\section*{Which tie line does the moving interface choose?}

I grow a flat layer of ferrite ($\alpha$) from the surface of a Fe--C--Ni austenite ($\gamma$) at constant temperature. Decarburisation beforehand sets the carbon content. It takes out carbon and leaves the ratio of nickel to iron alone, so a series of specimens decarburised to different levels and then homogenised has one nickel content and many carbon contents. During growth the surface is sealed against carbon. I want the carbon content at which growth passes from carbon control to nickel control.

\subsection*{Conventions and premises}

I count atoms per substitutional atom: $u$ for carbon, $n$ for nickel. The volume per substitutional atom is taken as equal in both phases. The initial austenite is $(u_0,n_0)$ and fills $z>0$. The interface is at $s(t)=a\sqrt t$, with speed $v=a/(2\sqrt t)$. Superscripts $\gamma$ and $\alpha$ mark the two ends of the interface tie line. The ferrite is uniform at its tie-line end.

Local equilibrium restricts the two ends to a one-parameter family of tie lines, continuous over a closed range. The unknowns are therefore the tie line and $a$, and the two solute balances fix them.

In the austenite I take the carbon activity as an increasing function of
\begin{equation}
\varphi=u+\kappa n ,
\end{equation}
with constant $\kappa$, so that carbon isoactivity lines are straight. The fluxes are
\begin{equation}
J_C=-D_C\,\partial_z(u+\kappa n),\qquad J_X=-D_X\,\partial_z n ,
\end{equation}
where $X$ is nickel, $D_C>D_X$ are constants, and $\varepsilon=D_X/D_C$. The interface balances are
\begin{equation}
v(u^\gamma-u^\alpha)=J_C,\qquad v(n^\gamma-n^\alpha)=J_X \quad\text{at } z=s^+ .
\end{equation}

I also assume $n^\gamma>n^\alpha$ and $\varphi^\gamma>\varphi^\alpha$, where $\varphi^\alpha=u^\alpha+\kappa n^\alpha$ is a composition sum and not an activity in ferrite. Along the family, $n^\alpha$ rises while $\varphi^\gamma$ falls. The point $(u_0,n_0)$ lies inside the two-phase field.

NPLE means local equilibrium with negligible partitioning, $n^\alpha\to n_0$. PLE means local equilibrium with partitioning, $n^\alpha\neq n_0$.

\subsection*{Route A: similarity profiles}

First I remove the cross term. Put
\begin{equation}
w=u+\beta n,\qquad \beta=\frac{\kappa D_C}{D_C-D_X}=\frac{\kappa}{1-\varepsilon}.
\end{equation}
This $\beta$ satisfies $\kappa D_C+\beta D_X=\beta D_C$. Adding $\beta$ times the nickel equation to the carbon equation then gives
\begin{equation}
\partial_t w=D_C\,\partial_z^2w,\qquad v(w^\gamma-w^\alpha)=-D_C\,\partial_zw|_{s^+}.
\end{equation}
So $w$ with $D_C$ and $n$ with $D_X$ solve the same scalar problem. For either one, call the field $g$ and its diffusivity $D$, and set $\eta=a/(2\sqrt D)$. The solution that equals $g^\gamma$ at the interface and $g_0$ far away is
\begin{equation}
g=g_0+(g^\gamma-g_0)\,\frac{\operatorname{erfc}\!\big(z/2\sqrt{Dt}\big)}{\operatorname{erfc}\eta}.
\end{equation}
Its outward flux at $z=s$ is
\begin{equation}
-D\,\partial_zg=(g^\gamma-g_0)\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\eta^2}}{\operatorname{erfc}\eta}.
\end{equation}
I equate this to $v(g^\gamma-g^\alpha)$, with $v=\eta\sqrt{D/t}$. The time cancels, and one $a$ has to satisfy both
\begin{equation}
\Omega_C\equiv\frac{w^\gamma-w_0}{w^\gamma-w^\alpha}=F(\eta_C),\qquad
\Omega_X\equiv\frac{n^\gamma-n_0}{n^\gamma-n^\alpha}=F(\eta_X),
\end{equation}
\begin{equation}
F(\eta)=\sqrt\pi\,\eta\,e^{\eta^2}\operatorname{erfc}\eta,\qquad \eta_i=\frac{a}{2\sqrt{D_i}} .
\end{equation}
For $\kappa=0$, $\Omega_C$ is the ordinary carbon supersaturation.

I need the shape of $F$. At small $\eta$, $F\to\sqrt\pi\,\eta$. At large $\eta$, $F\to1-1/(2\eta^2)$. In between it rises. To see this, consider
\begin{equation}
q(\eta)=\frac{\sqrt\pi}{2}\operatorname{erfc}\eta-\frac{\eta e^{-\eta^2}}{1+2\eta^2},\qquad
q'=-\frac{2e^{-\eta^2}}{(1+2\eta^2)^2}<0 .
\end{equation}
Since $q$ vanishes at infinity, $q>0$, and $F'=2(1+2\eta^2)e^{\eta^2}q>0$.

Now let $\varepsilon\to0$ at fixed $(u_0,n_0)$. Then $\beta\to\kappa$ and $w\to\varphi$, while $\eta_C=\sqrt\varepsilon\,\eta_X$. The two arguments cannot both stay finite and positive. Every convergent sequence of solutions falls into one of three cases.

\textbf{NPLE.} If $\eta_C$ keeps a positive limit, then $\eta_X\to\infty$ and $\Omega_X\to1$. Hence $n^\alpha=n_0$, which picks the tie line. Define
\begin{equation}
u_*=u^\gamma+\kappa(n^\gamma-n^\alpha)\quad\text{on the tie line with } n^\alpha=n_0 .
\end{equation}
The carbon equation becomes
\begin{equation}
\frac{u_*-u_0}{u_*-u^\alpha}=F(\eta_C),
\end{equation}
so carbon sets the rate. Because $F>0$, this case needs $u_0<u_*$.

\textbf{PLE.} If $\eta_X$ keeps a finite limit, then $\eta_C\to0$ and $\Omega_C\to0$. Hence
\begin{equation}
u^\gamma+\kappa n^\gamma=u_0+\kappa n_0 .
\end{equation}
The alloy lies on the carbon isoactivity line through the austenite end, which picks the tie line. Nickel then sets the rate through $\Omega_X=F(\eta_X)$. Since $\Omega_X<1$, $n^\alpha<n_0$. By the assumed ordering, $\varphi_0=\varphi^\gamma$ exceeds the value of $\varphi^\gamma$ on the NPLE tie line, which means $u_0>u_*$.

\textbf{Boundary.} If $\eta_C\to0$ while $\eta_X\to\infty$, both conditions hold:
\begin{equation}
n_0=n^\alpha,\qquad u_0=u^\gamma+\kappa(n^\gamma-n^\alpha)=u_* .
\end{equation}
This is the point where the carbon isoactivity line from the austenite end meets the nickel content of the ferrite end. Running through all tie lines traces the whole boundary.

The extremes $\eta_C\to\infty$ and $\eta_X\to0$ put the alloy on a tie-line end, so they do not occur inside the two-phase field.

In NPLE the nickel profile has a narrow spike. At distance $y$ ahead of the interface, with $Y=vy/D_X$,
\begin{equation}
\frac{n-n_0}{n^\gamma-n_0}=\frac{\operatorname{erfc}(\eta_X+Y/2\eta_X)}{\operatorname{erfc}\eta_X}\;\longrightarrow\;e^{-vy/D_X}.
\end{equation}
The width is $D_X/v$. Divided by the carbon length $\sqrt{D_Ct}$ it is $\varepsilon/\eta_C$, which tends to zero, so $w$ does not change across the spike. As $n$ falls from $n^\gamma$ to $n_0$, carbon goes from $u^\gamma$ to $u_*$. The austenite beyond the spike thus sees $u_*$ as its boundary value.

\subsection*{Route B: moving sources}

Here I solve no profile equation and form no combination $w$. I write $c=(u,n)^T$, $\Delta c=c^\gamma-c^\alpha$, and
\begin{equation}
\mathsf D=\begin{pmatrix}D_C&\kappa D_C\\0&D_X\end{pmatrix}.
\end{equation}
I define an auxiliary field $P$. It equals $c-c_0$ in the austenite and the constant $c^\gamma-c_0$ for $0<z<s$, and I continue it evenly to $z<0$. It is continuous and starts from zero. Its slope jumps at $z=\pm s$, and by the interface balances the jumps act as sources:
\begin{equation}
\partial_tP-\mathsf D\,\partial_z^2P=v\,\Delta c\,\big[\delta(z-s)+\delta(z+s)\big].
\end{equation}
The response to a unit source is the matrix kernel
\begin{equation}
\mathsf G(z,t)=(4\pi t\mathsf D)^{-1/2}\exp\!\big(-z^2\mathsf D^{-1}/4t\big).
\end{equation}
I read the field at $z=0$, where both sources contribute equally and $P$ is known:
\begin{equation}
c^\gamma-c_0=2\int_0^t v(\tau)\,\mathsf G\big(s(\tau),t-\tau\big)\,d\tau\;\Delta c .
\end{equation}
For a single diffusivity $D$, put $\tau=t\sin^2\theta$ and then $p=\eta\tan\theta$. The integral becomes
\begin{equation}
\frac{2\eta}{\sqrt\pi}\int_0^{\pi/2}e^{-\eta^2\tan^2\theta}\,d\theta
=\frac{2}{\sqrt\pi}\int_0^\infty e^{-p^2}\frac{\eta^2}{\eta^2+p^2}\,dp .
\end{equation}
Time has dropped out, so the trial law $s=a\sqrt t$ is consistent. Let $\langle\cdot\rangle$ be the average over $p>0$ with weight $2e^{-p^2}/\sqrt\pi$, whose total is 1, and let $b=a/2$. The scalar identity holds at both eigenvalues of $\mathsf D$. These are distinct, so it holds for the matrix:
\begin{equation}
c^\gamma-c_0=\big\langle b^2(b^2+p^2\mathsf D)^{-1}\big\rangle\,\Delta c .
\end{equation}
Inverting the triangular matrix gives the two rows
\begin{equation}
n^\gamma-n_0=\Big\langle\frac{b^2}{b^2+p^2D_X}\Big\rangle\Delta n ,
\end{equation}
\begin{equation}
u^\gamma-u_0=\Big\langle\frac{b^2}{b^2+p^2D_C}\Big\rangle\Delta u
-\kappa\Big\langle\frac{p^2D_C}{b^2+p^2D_C}\,\frac{b^2}{b^2+p^2D_X}\Big\rangle\Delta n .
\end{equation}
All fractions lie between 0 and 1, so dominated convergence lets me take limits inside the averages.

\textbf{Fixed $b^2/D_C$, $\varepsilon\to0$.} The nickel average tends to 1, and $n^\alpha=n_0$. Write $f_C=\langle b^2/(b^2+p^2D_C)\rangle$. The last average tends to $1-f_C$, so
\begin{equation}
u^\gamma-u_0=f_C\,\Delta u-\kappa(1-f_C)\,\Delta n
\;\Longrightarrow\;
u_*-u_0=f_C\,(u_*-u^\alpha).
\end{equation}
This is carbon control without nickel partitioning. It needs $u_0<u_*$, since $f_C>0$. The average $f_C$ rises with $b$, because its integrand does, so the rate is unique.

\textbf{Fixed $b^2/D_X$, $\varepsilon\to0$.} Now $f_C\to0$, and the last average tends to the nickel average. With the nickel row this gives
\begin{equation}
u^\gamma-u_0=-\kappa(n^\gamma-n_0),
\end{equation}
the isoactivity condition. The nickel average stays below 1, so $n^\alpha<n_0$. The ordering of the family then gives $u_0>u_*$.

\textbf{$b^2/D_C\to0$ and $b^2/D_X\to\infty$.} Here $f_C\to0$ and the other two averages tend to 1. So $n_0=n^\alpha$ and $u_0=u^\gamma+\kappa\,\Delta n=u_*$, the same boundary point as before.

The spike also follows from the sources. In NPLE its memory time $D_X/v^2$, divided by $t$, is $1/\eta_X^2$ and tends to zero. Over that time the source moves at constant $v$, and its mirror image is out of reach. With $\vartheta=v^2(t-\tau)/D_X$ the nickel excess is
\begin{equation}
\frac{n-n_0}{\Delta n}=\int_0^\infty\frac{e^{-(Y+\vartheta)^2/4\vartheta}}{\sqrt{4\pi\vartheta}}\,d\vartheta=e^{-Y},\qquad Y=\frac{vy}{D_X},
\end{equation}
again with width $D_X/v$.

\subsection*{A model alloy}

To put numbers in, I assume a linear isothermal section,
\begin{equation}
u^\gamma=U-\sigma n^\gamma,\qquad n^\alpha=k_Xn^\gamma,\qquad u^\alpha=k_Cu^\gamma ,
\end{equation}
with assumed $U=0.035$, $\sigma=0.6$, $k_X=0.5$, $k_C=0.02$ and $\kappa=0.1$. Since $\sigma>\kappa$, $\varphi^\gamma$ falls along the family as required. The boundary is
\begin{equation}
u_*=U-\big[\sigma-\kappa(1-k_X)\big]\frac{n_0}{k_X}.
\end{equation}

For a chosen $n_0=0.015$ the two-phase field runs from $u_0=3.40 \times 10^{-4}$ to 0.0260. The NPLE tie line has its austenite end at $u^\gamma=0.0170$, $n^\gamma=0.0300$, and the isoactivity line leads from there to $u_*=0.0185$. A specimen decarburised below $u_*$ grows under carbon control, and one left above it grows under nickel control.

The carbon content $u_0$ is plotted against the nickel content $n_0$, with $U=0.035$, $\sigma=0.6$, $k_X=0.5$, $k_C=0.02$ and $\kappa=0.1$ held fixed. The line $u_*$ divides the two-phase field into carbon control below and nickel control above, and it falls as the nickel content rises. Decarburisation moves a specimen down the vertical line at $n_0=0.015$, on which the points mark $u_0=0.012$ under carbon control and $u_0=0.022$ under nickel control.

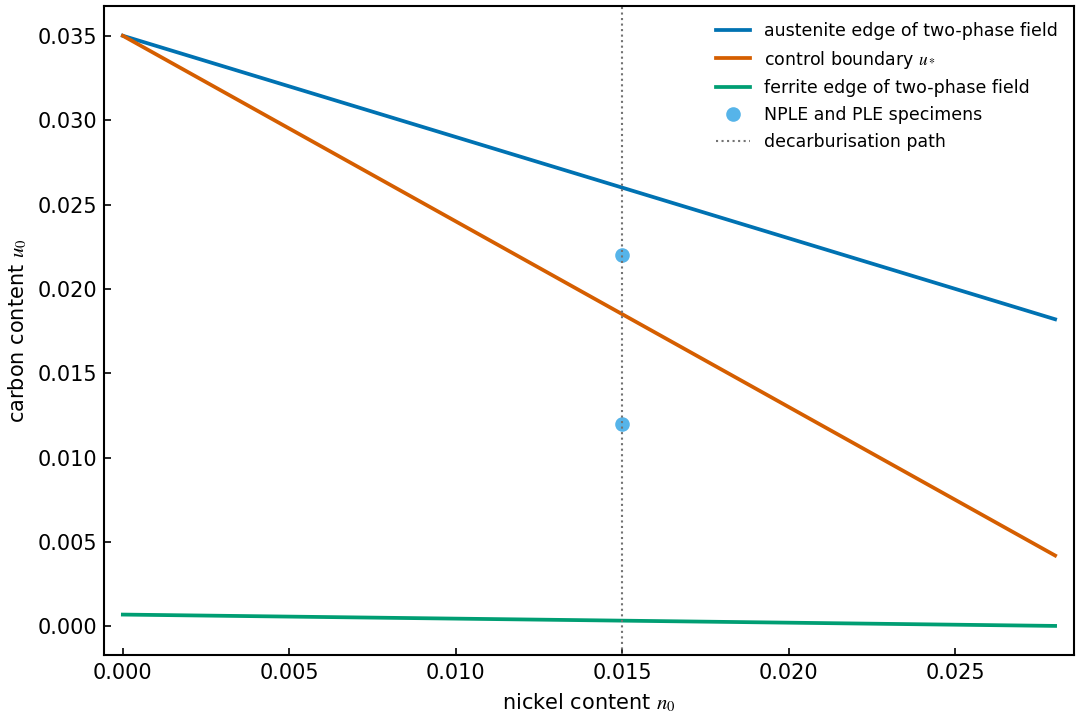

A solution also exists at finite $\varepsilon$. The nickel equation gives $n^\gamma=n_0/[1-(1-k_X)F(\eta_X)]$. The remainder $w^\gamma-w_0-F(\eta_C)(w^\gamma-w^\alpha)$ tends to $U-\sigma n_0-u_0>0$ for $a\to0$ and to $k_C(U-\sigma n_0/k_X)-u_0<0$ for $a\to\infty$. It therefore has a root.

I assume $D_C=1\ \mu\mathrm{m}^2/\mathrm{s}$ and $D_X=10\ \mathrm{nm}^2/\mathrm{s}$ and solve the full pair for three carbon contents. The thickness $s$ is that after 10000 s.

\begin{center}
\begin{tabular}{lccccc}
case & $u_0$ & $n^\gamma$ & $1-\Omega_X$ (\%) & $\Omega_C$ (\%) & $s$ ($\mu$m)\\
\hline
NPLE & 0.012 & 0.0300 & 0.007 & 35.8 & 53.3\\
boundary & 0.0185 & 0.0292 & 2.837 & 2.22 & 2.55\\
PLE & 0.022 & 0.0228 & 31.529 & 0.434 & 0.491
\end{tabular}
\end{center}

The limiting formulas give 53.3 $\mu$m for the NPLE specimen and 0.510 $\mu$m for the PLE one. The first differs from the full solution by less than a hundredth, the second by less than a tenth. At the boundary composition $1-\Omega_X$ and $\Omega_C$ are both below a tenth, as the double limit demands.

In the NPLE specimen the spike is 3.76 nm wide at that time. The width grows as $\sqrt t$, so before 28.4 s it is smaller than an assumed atomic-layer spacing of 0.2 nm. In that early stage the continuum premise does not hold for this model.

\subsection*{What each route assumes}

Both routes use full local equilibrium at the interface, a flat interface starting at a sealed surface, uniform ferrite, and austenite that extends to infinity. Both take constant diffusivities, straight isoactivity lines, no nickel flux driven by carbon gradients, and the stated ordering of the tie lines. The sharp boundary also needs $D_X/D_C\to0$.

Route A assumes from the start that the profiles depend on $z/\sqrt t$. It needs $D_C\neq D_X$ to form $w$, and it takes its limits from the behaviour of the error function.

Route B assumes linear superposition, and that the ferrite region can be filled with a constant auxiliary field. Its source integral holds for any advancing $s(t)$ that keeps the tie-line ends constant. The parabolic law enters afterwards, and the equation at $z=0$ confirms that it is consistent. Distinct positive eigenvalues of $\mathsf D$ carry the scalar integral over to the matrix, and the limits come from bounded integrands.

The two routes share the physical premises and differ in the mathematics. Their agreement checks $F$, the two limits and the boundary point, but not the premises.